# Counting bound on the functions of one threshold gate

A linear threshold gate with $n\ge 1$ binary inputs realises at most

$$
B(n)=2\sum_{k=0}^{n}\binom{2^n-1}{k}
$$

Boolean functions. There are $2^{2^n}$ Boolean functions of $n$ inputs, and the fraction that one gate can reach tends to zero at least as fast as $2^{\,n^2+1-2^n}$. Two derivations follow. The first counts regions in the space of weights. The second counts sets of input words on which the gate can produce every labelling.

## The gate and its conventions

Consider a resistive crossbar with eight input rows, one bias row and two columns. Row $i$ is driven to the voltage $V_r x_i$, with $V_r>0$ and $x_i\in\{0,1\}$. The bias row, numbered $0$, is held at $V_r$. Both columns are held at zero potential, and the wires have no resistance. The cells in row $i$ have conductances $G_i^+$ and $G_i^-$, which do not depend on the input word. By Ohm's law and Kirchhoff's current law the difference of the two column currents is

$$
I(x)=V_r\Big(\omega_0+\sum_{i=1}^{n}\omega_i x_i\Big),\qquad \omega_i=G_i^+-G_i^- ,
$$

with $n=8$ for this crossbar. A comparator gives the output $f(x)=1$ if $I(x)>0$ and $f(x)=0$ otherwise. The bias weight $\omega_0$ is the negative of the usual threshold.

Write $\omega=(\omega_0,\dots,\omega_n)$ and attach to each input word the vector $p_x=(1,x_1,\dots,x_n)$ in $\mathbb R^{n+1}$. Then

$$
f(x)=1\iff \omega\cdot p_x>0 .
$$

The weights may take any real values in the derivations. Conductances from a bounded or discrete range give a subset of these gates, so an upper bound for real weights covers them too.

**Removing ties.** Every function of the gate can be realised with $\omega\cdot p_x\neq 0$ for all $x$. To see this, suppose that some values $\omega\cdot p_x$ are positive, and let $s$ be the smallest of them. Lower $\omega_0$ by $s/2$. Since the first component of every $p_x$ is 1, each value $\omega\cdot p_x$ falls by $s/2$. The positive values remain at least $s/2$, and the others become at most $-s/2$. If no value is positive, lowering $\omega_0$ by any positive amount makes all of them negative. The function is unchanged in both cases. A weight vector without ties is called strict.

Let $T(n)$ be the number of functions that the gate can realise. The claim is $T(n)\le B(n)$.

## First derivation: regions in weight space

**Functions are regions.** For each input word $x$, the equation $\omega\cdot p_x=0$ defines a hyperplane $H_x$ through the origin of $\mathbb R^{n+1}$. Two different words have vectors $p_x$ that are not proportional, because both have first component 1. The $2^n$ hyperplanes are therefore distinct.

Remove all of them from $\mathbb R^{n+1}$. What remains is the set of strict weight vectors, and it falls into connected regions. Within one region no $\omega\cdot p_x$ can change sign, so one region gives one function. Conversely, let two strict vectors give the same function. Along the straight segment between them each $\omega\cdot p_x$ keeps its sign, so both vectors lie in the same region. Hence $T(n)$ equals the number of regions. The same argument shows that each region is convex.

**A recurrence.** Let $C(m,d)$ be the largest number of regions into which at least one and at most $m$ distinct hyperplanes through the origin can divide $\mathbb R^d$. Two boundary values are immediate:

$$
C(1,d)=2,\qquad C(m,1)=2 .
$$

The first holds because one hyperplane has two sides. The second holds because the origin is the one hyperplane of this kind in $\mathbb R^1$.

Now let $m\ge2$ and $d\ge2$, and take an arrangement of at least two and at most $m$ hyperplanes. Set one of them, $H$, aside. The others number between 1 and $m-1$, and they form at most $C(m-1,d)$ regions.

Put $H$ back. An old region that does not meet $H$ stays whole. An old region that meets $H$ is open, so it has points on both sides of $H$. It is also convex, so its part on each side is convex and thus connected. It is cut into exactly two regions. The number of regions therefore grows by the number of old regions that meet $H$.

These old regions leave traces on $H$. The traces are the regions into which $H$ is divided by its intersections with the other hyperplanes. Each intersection is a hyperplane through the origin of $H$, and $H$ is a copy of $\mathbb R^{d-1}$. Some intersections may coincide, but there is at least one and there are at most $m-1$ distinct ones. The growth is thus at most $C(m-1,d-1)$, and

$$
C(m,d)\le C(m-1,d)+C(m-1,d-1).
$$

An arrangement of a single hyperplane has two regions and obeys this inequality as well.

**Solving the recurrence.** With the convention $\binom{a}{k}=0$ for $k<0$ and for $k>a$, the claim is

$$
C(m,d)\le 2\sum_{k=0}^{d-1}\binom{m-1}{k}.
$$

For $m=1$ and for $d=1$ the right side is 2, as required. For $m,d\ge2$ assume the claim for $m-1$ and every dimension. The recurrence gives

$$
\begin{aligned}
C(m,d)&\le 2\sum_{k=0}^{d-1}\binom{m-2}{k}+2\sum_{k=0}^{d-2}\binom{m-2}{k}\\
&=2\sum_{k=0}^{d-1}\left[\binom{m-2}{k}+\binom{m-2}{k-1}\right]
=2\sum_{k=0}^{d-1}\binom{m-1}{k}.
\end{aligned}
$$

The second line shifts the index of the second sum by one and then applies Pascal's rule. The claim follows by induction on $m$. Setting $m=2^n$ and $d=n+1$ gives

$$
T(n)\le C(2^n,n+1)\le 2\sum_{k=0}^{n}\binom{2^n-1}{k}=B(n).
$$

**The fraction.** The recurrence also gives $C(m,d)\le 2m^{d-1}$. This holds for $m=1$ and for $d=1$. If it holds for $m-1$ in every dimension, then for $d\ge2$

$$
C(m,d)\le 2(m-1)^{d-1}+2(m-1)^{d-2}=2m(m-1)^{d-2}\le 2m^{d-1}.
$$

With $m=2^n$ and $d=n+1$ this becomes $T(n)\le 2^{\,n^2+1}$, so

$$
\frac{T(n)}{2^{2^n}}\le 2^{\,n^2+1-2^n}.
$$

Since $(n^2+1)/2^n\to0$, the exponent is $-2^n$ times a factor that tends to 1. The fraction vanishes doubly exponentially in $n$.

## Second derivation: shattered sets of input words

This route starts again from the strict gate. Let $\mathcal F$ be the set of functions that the gate realises on $Q=\{0,1\}^n$, so that $|\mathcal F|=T(n)$. A family of 0/1 functions is said to shatter a set $S$ of words if every one of the $2^{|S|}$ labellings of $S$ is the restriction of some member of the family. Any nonempty family shatters the empty set. Every subset of a shattered set is shattered.

**Step 1: no $n+2$ words are shattered by $\mathcal F$.** Take any set $S$ of $n+2$ words. Their vectors $p_x$ lie in $\mathbb R^{n+1}$ and are linearly dependent, so there are numbers $\lambda_x$, not all zero, with

$$
\sum_{x\in S}\lambda_x p_x=0 .
$$

Consider a labelling with $f(x)=1$ where $\lambda_x>0$ and $f(x)=0$ where $\lambda_x<0$. If a strict $\omega$ realised it, every product $\lambda_x(\omega\cdot p_x)$ with $\lambda_x\ne0$ would be positive. Their sum would be positive. But the sum equals $\omega\cdot\sum_x\lambda_xp_x=0$. This contradiction shows that the labelling is missing from $\mathcal F$.

**Step 2: fix the output at one word.** If a strict $\omega$ realises $f$, then $-\omega$ realises the complement $1-f$. So $\mathcal F$ is closed under complementation.

Let $o=(0,\dots,0)$, and let $\mathcal F_1$ contain the members of $\mathcal F$ with $f(o)=1$. Complementation pairs them one to one with the members that have $f(o)=0$. Therefore $|\mathcal F|=2|\mathcal F_1|$. Restrict the members of $\mathcal F_1$ to the remaining words $X=Q\setminus\{o\}$, and call the resulting family $\mathcal G$. No two members become equal, since they already agree at $o$. Thus

$$
T(n)=2|\mathcal G|,\qquad |X|=2^n-1 .
$$

Suppose that $\mathcal G$ shattered a set $S\subset X$ of $n+1$ words. Then $\mathcal F$ would shatter $S\cup\{o\}$, for two reasons:

- A labelling with value 1 at $o$ is realised by a member of $\mathcal F_1$.
- For a labelling with value 0 at $o$, complement the labels. The complemented labelling has value 1 at $o$ and is realised by a member of $\mathcal F_1$. The complement of that member realises the original labelling.

But $S\cup\{o\}$ has $n+2$ words, which contradicts Step 1. So every set shattered by $\mathcal G$ has at most $n$ words.

**Step 3: a family shatters at least as many sets as it has members.** Let $\mathcal A$ be a family of 0/1 functions on a finite set $Y$. The statement is proved by induction on $|Y|$. An empty family has no members, so it satisfies the statement. If $Y$ is empty and $\mathcal A$ is not, $\mathcal A$ has one member and shatters the empty set.

Otherwise choose $y\in Y$. For $a=0,1$ let $\mathcal A_a$ be the restrictions to $Y\setminus\{y\}$ of the members with value $a$ at $y$. Then $|\mathcal A|=|\mathcal A_0|+|\mathcal A_1|$. Let $\mathcal S_a$ be the collection of sets shattered by $\mathcal A_a$. By the induction hypothesis $|\mathcal S_a|\ge|\mathcal A_a|$.

Every set in $\mathcal S_0\cup\mathcal S_1$ is shattered by $\mathcal A$, and none of these sets contains $y$. If $S$ belongs to both collections, all labellings of $S$ occur with either value at $y$, so $\mathcal A$ also shatters $S\cup\{y\}$. These additional sets all contain $y$. The number of sets shattered by $\mathcal A$ is therefore at least

$$
|\mathcal S_0\cup\mathcal S_1|+|\mathcal S_0\cap\mathcal S_1|
=|\mathcal S_0|+|\mathcal S_1|\ge|\mathcal A_0|+|\mathcal A_1|=|\mathcal A| .
$$

**Step 4: count the candidates.** Apply Step 3 to $\mathcal G$ on $X$. By Step 2 every shattered set is one of the subsets of $X$ with at most $n$ elements. Hence

$$
|\mathcal G|\le\sum_{k=0}^{n}\binom{2^n-1}{k},
\qquad
T(n)=2|\mathcal G|\le B(n).
$$

**The fraction.** Each subset of $X$ with at most $n$ elements can be written as a list of length $n$, whose entries are elements of $X$ or a blank symbol. Repetitions and blanks are ignored when the list is read. There are $(|X|+1)^n=2^{\,n^2}$ lists, and every such subset is represented at least once. So $B(n)\le2^{\,n^2+1}$. Division by $2^{2^n}$ gives an upper bound of $2^{\,n^2+1-2^n}$ on the fraction. Its exponent tends to $-\infty$ because $2^n$ grows faster than $n^2$.

## A two-input check

For $n=2$ the bound is $B(2)=2(1+3+3)=14$, while there are 16 Boolean functions. The four input vectors satisfy

$$
p_{00}-p_{10}-p_{01}+p_{11}=0 .
$$

By Step 1 the gate cannot give 1 on the words 00 and 11 together with 0 on 10 and 01. This excludes XNOR. Reversing all signs of the dependence excludes XOR.

The other functions can be built with $\omega_1,\omega_2\in\{-1,0,1\}$ and $\omega_0\in\{-\tfrac32,-\tfrac12,\tfrac12,\tfrac32\}$, in a common unit of conductance. Enumeration of these settings gives 14 different functions. The bound is attained at $n=2$. Half of these functions, 7 in number, have output 1 at the word 00, in agreement with $|\mathcal G|=1+3+3$.

## The eight-input crossbar

For $n=8$ there are 256 hyperplanes in a weight space of nine dimensions. The second route has 255 words in $X$ and counts its subsets with at most eight elements. Both give $B(8)=8.20 \times 10^{14}$. The table compares this value with smaller gates.

| Inputs $n$ | Bound $B(n)$ | Bound on the fraction, $B(n)/2^{2^n}$ |
|---|---|---|
| 2 | 14 | 0.875 |
| 3 | 128 | 0.500 |
| 4 | 3882 | 0.0592 |
| 6 | 1.51 × 10⁸ | 8.20 × 10⁻¹² |
| 8 | 8.20 × 10¹⁴ | 7.08 × 10⁻⁶³ |

A binary label of 50 bits suffices to distinguish all functions of the eight-input gate. A lookup table that can hold any function of eight inputs stores one bit per input word, or 256 bits.

The points for one gate, $\log_2 B(n)$, fall further and further below the line $2^n$ for all Boolean functions as $n$ grows from 2 to 8. The exponent $n^2+1$ of the simpler bound lies above the points throughout and crosses the line between $n=4$ and $n=5$, so the simpler bound excludes functions only from five inputs on.

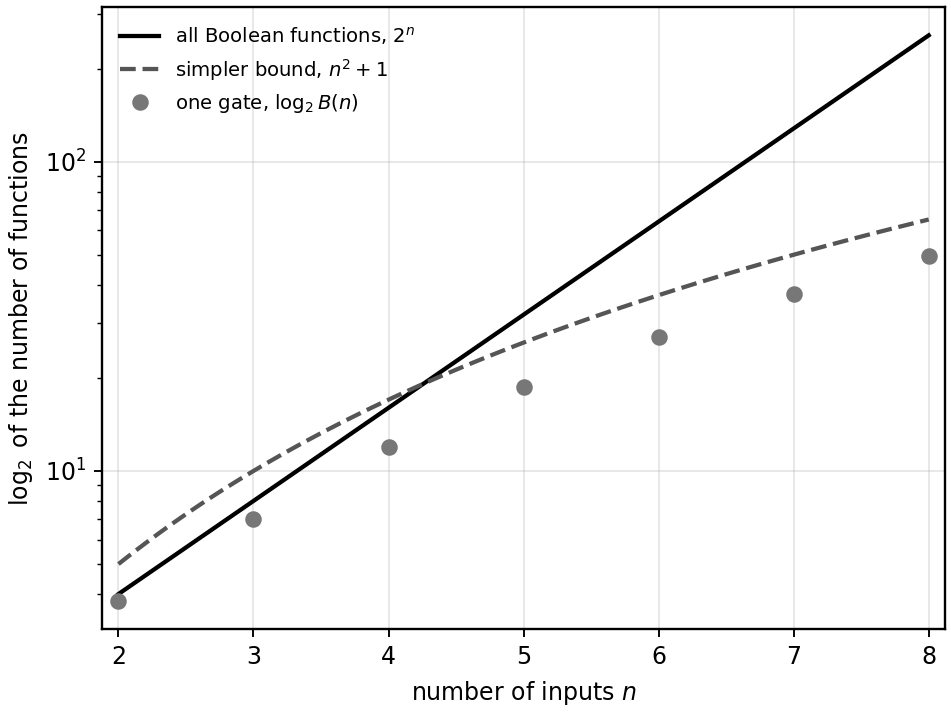

The bound also limits what finer conductance programming can add. Let each cell have 64 equally spaced conductance levels. A difference $G_i^+-G_i^-$ then takes 127 values. The nine rows allow $W=8.59 \times 10^{18}$ different weight vectors. This exceeds $B(8)$, so different weight vectors must share functions. Averaged over the functions that occur, the number of weight vectors per function is at least $W/B(8)$, which evaluates to 1.05 × 10⁴.

## What each route assumes

Both routes assume that the output is determined by the sign of $\omega\cdot p_x$, with one fixed real weight vector for all input words. For the crossbar this follows from the circuit conditions stated above. Both also use the finite number of input words to remove ties.

**The region count** assumes that the weights range over all of $\mathbb R^{n+1}$ and that each input word acts through a hyperplane in that space. It uses convexity to show that a new hyperplane cuts a region into no more than two parts. The binary form of the inputs enters through the number of words, $2^n$. For any $m\ge1$ distinct input points in $\mathbb R^n$ the same proof gives the bound $2\sum_{k=0}^{n}\binom{m-1}{k}$. The inequality enters through the recurrence, where intersections on $H$ may coincide.

**The shattering count** assumes that any $n+2$ vectors $p_x$ are linearly dependent and that the family of functions is closed under complementation. The first assumption limits the size of shattered sets. The second supplies the factor 2 and lowers the largest size from $n+1$ to $n$ once the output at $o$ is fixed. Step 3 assumes nothing about weights or geometry and holds for every finite family of 0/1 functions. The inequality enters there and in Step 4, where some subsets with at most $n$ elements may fail to be shattered.

If a crossbar has a single column and thus no negative input weights, its functions need not be closed under complementation. The second route is then applied to the larger family with weights of both signs, and the bound passes to the smaller family by inclusion.